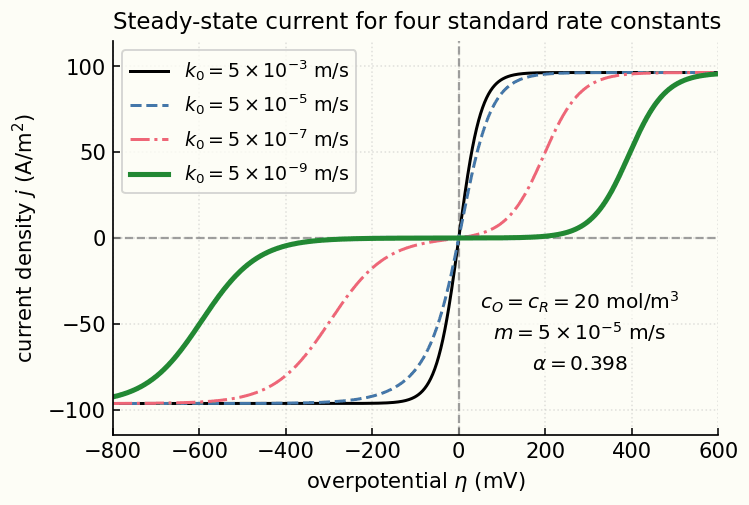

The potential at which a current wave rises is often taken as a property of the electrode reaction: the overpotential at which its barrier is finally overcome. The thick green curve seems made for this reading, with its long flat stretch and then a steep climb. Yet no barrier gives way there. The curves are computed for a model one-electron couple, $\mathrm{O}+e^-\rightleftharpoons\mathrm{R}$, in which the oxidation rate constant $k_{\mathrm{ox}}$ grows exponentially with overpotential throughout, starting from $k_0$ at $\eta=0$.

What fixes the position of the wave is a competition. On the anodic side, once the back reaction is negligible, the steady-state current is

$$j=Fmc_R\,\frac{k_{\mathrm{ox}}}{k_{\mathrm{ox}}+m},$$

where $F$ is the Faraday constant, $c_R$ the bulk concentration of R and $m$ the mass-transfer coefficient. Half the plateau is reached when $k_{\mathrm{ox}}=m$.

Find where the green curve crosses $+50\ \mathrm{A/m^2}$, close to half its plateau, and read the overpotential. Between $\eta=0$ and that point, $k_{\mathrm{ox}}$ has climbed from $5\times10^{-9}$ to about $5\times10^{-5}\ \mathrm{m/s}$, which is four decades. A quarter of your reading is therefore the price of one decade in rate. The salmon curve has only two decades to climb, and it crosses the same level about half as far out.

Now keep the green couple, barrier and all, but make $m$ a hundred times smaller. Divided by its plateau, the current depends on the rate constants only through their ratios to $m$, so the new wave has exactly the shape and position of the salmon one. Its plateau is only about $1\ \mathrm{A/m^2}$. The wave has moved towards equilibrium by two decades' worth of overpotential, although the reaction is no faster at any potential.

The current has even fallen. At the new half-wave potential, $k_{\mathrm{ox}}=5\times10^{-7}\ \mathrm{m/s}$. The original green curve carries $0.96\ \mathrm{A/m^2}$ there, lost in its flat stretch; with the smaller $m$ the current is $0.48\ \mathrm{A/m^2}$. The wave appears earlier because its ceiling has dropped much further than the current beneath it.

A half-wave potential of a slow reaction thus compares kinetics with transport. At a rotating disk in laminar flow, $m$ grows as the square root of the rotation rate, so spinning a hundred times faster pushes such an anodic wave outwards by one decade's worth, the quarter you have just calculated. This uniform price per decade assumes a constant transfer coefficient $\alpha$; if $\alpha$ drifts with potential, so does the price. Two electrodes can be ranked by their half-wave potentials only if $m$ is the same for both, and even then the ranking is of $k_{\mathrm{ox}}$ near the waves, not necessarily of $k_0$.